Optimal division of dose time between TiCl4 and NH3

Statement

A deposition cycle consists of a TiCl4 dose of length t_A, a purge, an NH3 dose of length t_B and a second purge. Let the half-reactions have time constants T_A and T_B and conversions

a = 1 − exp(−t_A/T_A), b = 1 − exp(−t_B/T_B).

In the repeating (cyclic) state the growth per cycle is

g = g_sat · ab/(a + b − ab),

where g_sat is the growth per cycle when both half-reactions run to completion. If the total dose time S = t_A + t_B is fixed, g has one maximum, and it lies where

√T_A · sinh(t_A/(2T_A)) = √T_B · sinh(t_B/(2T_B)).   (1)

If NH3 is the slower reactant, T_B > T_A, the best division gives NH3 the longer dose, yet leaves it with the lower conversion.

Premises

Each dose runs at constant reactant pressure. Its half-reaction is irreversible and of first order in the sites that can still react. The purges remove all gaseous reactant and leave the surface unchanged, and their total length P is fixed. Both T_A and T_B are positive and independent of the cycle number.

The smallest model: one site, two terminations

Take a single surface site. It is either N-terminated and open to TiCl4, or Cl-terminated and open to NH3. Each half-reaction turns one termination into the other, so a model of the full cycle needs at least these two states.

Let p be the probability that the site is N-terminated just before the TiCl4 dose. The two doses act as follows.

After TiCl4: N-terminated with probability (1 − a)p, Cl-terminated with probability 1 − (1 − a)p.

After NH3: N-terminated with probability (1 − a)p + b[1 − (1 − a)p].

The map from one cycle to the next is therefore

p_next = b + (1 − a)(1 − b)p.

For positive dose times the factor (1 − a)(1 − b) lies between 0 and 1. Any starting value thus converges to the fixed point

p = b/(a + b − ab).

A Ti atom is added when an N-terminated site reacts with TiCl4. The expected number added per cycle is ap. It equals 1 for complete half-reactions, so the relative growth G = g/g_sat is

G = ap = ab/(a + b − ab).

This is the growth law of the statement, obtained from one site.

A closed solution with numbers

Let the model have the assumed time constants T_A = 0.1 s for TiCl4 and T_B = 0.4 s for NH3, so that T_B = 4T_A. Require an NH3 conversion b = 3/4 and find the TiCl4 dose that makes the division optimal.

Write x = t_A/(2T_A) and y = t_B/(2T_B).

1. From 1 − exp(−2y) = 3/4 follows exp(y) = 2, hence sinh y = 3/4 and coth y = 5/3.

2. Condition (1) gives sinh x = 2 sinh y = 3/2. Hence exp(x) = (3 + √13)/2 and coth x = √13/3.

3. The dose times are

t_A = 2T_A ln[(3 + √13)/2] = 0.239 s,
t_B = 2T_B ln 2 = 0.555 s,

with the sum S = 0.793 s.

4. The TiCl4 conversion is a = 1 − exp(−2x) = 3(√13 − 3)/2 = 0.908.

5. The relative growth is G = (5 − √13)/2 = 0.697.

Now divide the same S in two other ways.

Equal times, t_A = t_B = 0.397 s: a = 0.981, b = 0.629, G = 0.622.

Equal conversions, t_A = 0.159 s and t_B = 0.635 s: a = b = 0.795, G = 0.660.

Optimal division, t_A = 0.239 s and t_B = 0.555 s: a = 0.908, b = 0.75, G = 0.697.

The optimum yields 12.2 % more growth per cycle than equal times and 5.6 % more than equal conversions. These figures belong to the model with the assumed time constants.

The optimal division is compared with equal conversions and equal times in the plot of G, a and b against t_A, with S = 0.793 s, T_A = 0.1 s and T_B = 0.4 s held fixed. The maximum of G lies between the other two divisions, to the right of the point where the conversions cross, so that a exceeds b there.

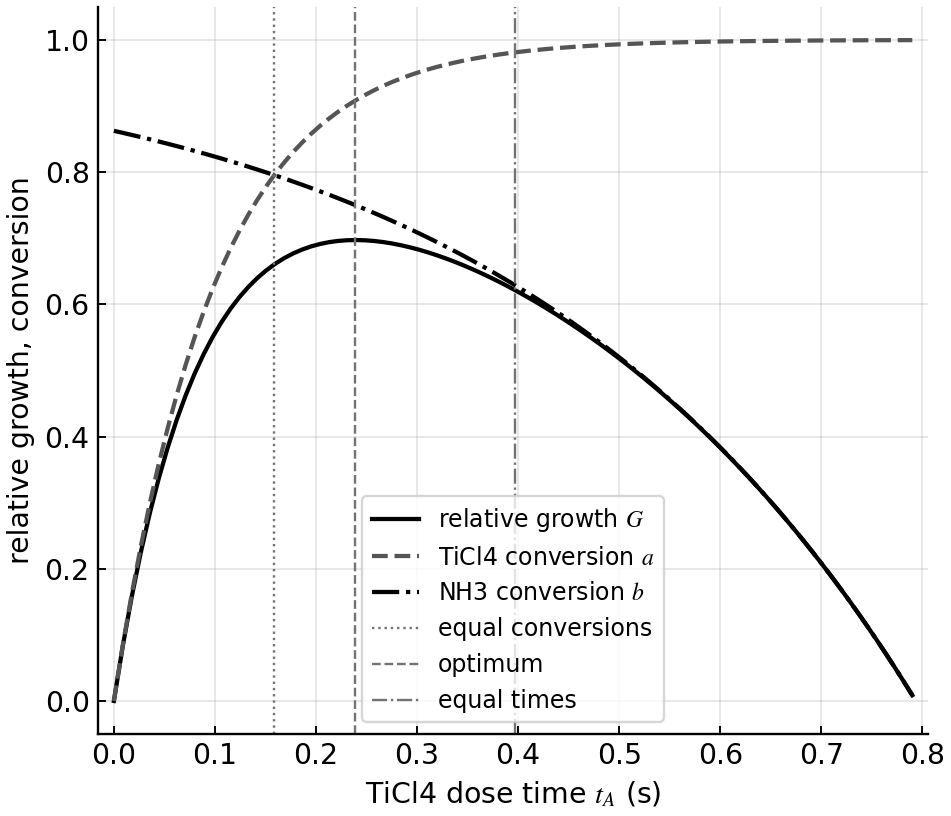

Proof of the optimum

The reciprocal of the relative growth separates into a part for each dose:

1/G = 1/a + 1/b − 1.

Maximising G therefore means minimising 1/a + 1/b at fixed S. For either reactant, with dose time t and time constant T, put

f(t) = 1/[1 − exp(−t/T)] = [1 + coth(t/(2T))]/2.

Its derivatives are

f′(t) = −1/[4T sinh²(t/(2T))],
f″(t) = cosh(t/(2T))/[4T² sinh³(t/(2T))] > 0.

With t_B = S − t_A, the sum 1/a + 1/b is a strictly convex function of t_A. It tends to infinity at t_A = 0 and at t_A = S. It thus has one minimum, inside the interval, where the two derivatives f′ are equal:

T_A sinh²(t_A/(2T_A)) = T_B sinh²(t_B/(2T_B)).

Both hyperbolic sines are positive, and the positive square root of each side gives (1).

Why the slow reactant gets more time but less conversion

Let r = T_B/T_A > 1. Condition (1) reads sinh x = √r sinh y, so sinh x > sinh y and x > y. Since a = 1 − exp(−2x) and b = 1 − exp(−2y), this means a > b.

For y > 0 the function sinh is strictly convex and vanishes at zero, so sinh(ry) > r sinh y > √r sinh y = sinh x. Hence ry > x, which is t_B > t_A. The optimum lies strictly between equal times and equal conversions.

Comparison with the general statement

The one-site model contains the general result for two reasons.

First, the number of sites drops out. For M identical, independent sites the expected number of Ti atoms added per cycle is M times the one-site value. The saturated value is also multiplied by M, and G is unchanged.

Second, the closed solution extends to all time constants and all total dose times. By the squared form of (1), T_A sinh²x and T_B sinh²y are equal at the optimum. Call their common value τ, a positive time. Then

t_A = 2T_A arsinh √(τ/T_A),
t_B = 2T_B arsinh √(τ/T_B),
G = 2/[√(1 + T_A/τ) + √(1 + T_B/τ)].   (2)

The last line follows from 1/G = (coth x + coth y)/2 and coth²x = 1 + 1/sinh²x. As τ runs from zero to infinity, S = t_A + t_B rises continuously from zero to infinity. Each S thus belongs to one τ, and (2) describes every optimum. The example is the point τ = 9T_B/16.

If S is prescribed, τ follows from one equation in one unknown. For S = 0.5 s and the same assumed time constants, the solution is τ = 0.0773 s. It gives t_A = 0.159 s, t_B = 0.341 s and G = 0.500.

Two limits

Short doses: as S → 0, τ → 0 and arsinh q may be replaced by q to leading order. Then

t_A/t_B → √(T_A/T_B), G/S → 1/(√T_A + √T_B)².

Dose time is divided in proportion to the square roots of the time constants. For T_B = 4T_A, NH3 receives two thirds of it.

Long doses: as S → ∞, τ → ∞ and arsinh q − ln(2q) → 0. Then

t_A/T_A − t_B/T_B → ln(T_B/T_A), (1 − a)/(1 − b) → T_A/T_B.

The unreacted fractions become proportional to the time constants. For T_B = 4T_A, the unreacted fraction left by TiCl4 tends to one quarter of that left by NH3.

Choosing the total dose time

With S and P fixed, the cycle length S + P is fixed too, so (1) also maximises growth per unit time. If S may vary while P stays fixed, a second condition determines S.

Along the optimal divisions both derivatives f′ equal −1/(4τ), so d(1/G)/dS = −1/(4τ) and

dG/dS = G²/(4τ).

The growth rate is proportional to G/(S + P). Setting its derivative with respect to S to zero gives dG/dS = G/(S + P), hence

S + P = 4τ/G.   (3)

This stationary point is a maximum over all S. To see this, write G as the harmonic mean of tanh x and tanh y. The harmonic mean is concave and increasing in each argument, and tanh is concave for positive arguments. G is therefore concave in (t_A, t_B), and its best value at each S is concave in S. A concave curve lies on or below its tangent. By the stationarity condition, the tangent at the point (3) is the line m(S + P), where m is the value of G/(S + P) at that point. So G/(S + P) ≤ m for every S.

In the example, (3) gives a cycle length of 1.29 s. The dose times found there maximise the growth rate when the purges together last P = 0.497 s.

Procedure

1. Fix T_A, T_B and the total dose time S.
2. Solve S = 2T_A arsinh √(τ/T_A) + 2T_B arsinh √(τ/T_B) for τ.
3. Read t_A, t_B and G from (2).
4. If S is free and P is given, solve (3) for τ instead, with S and G expressed through (2).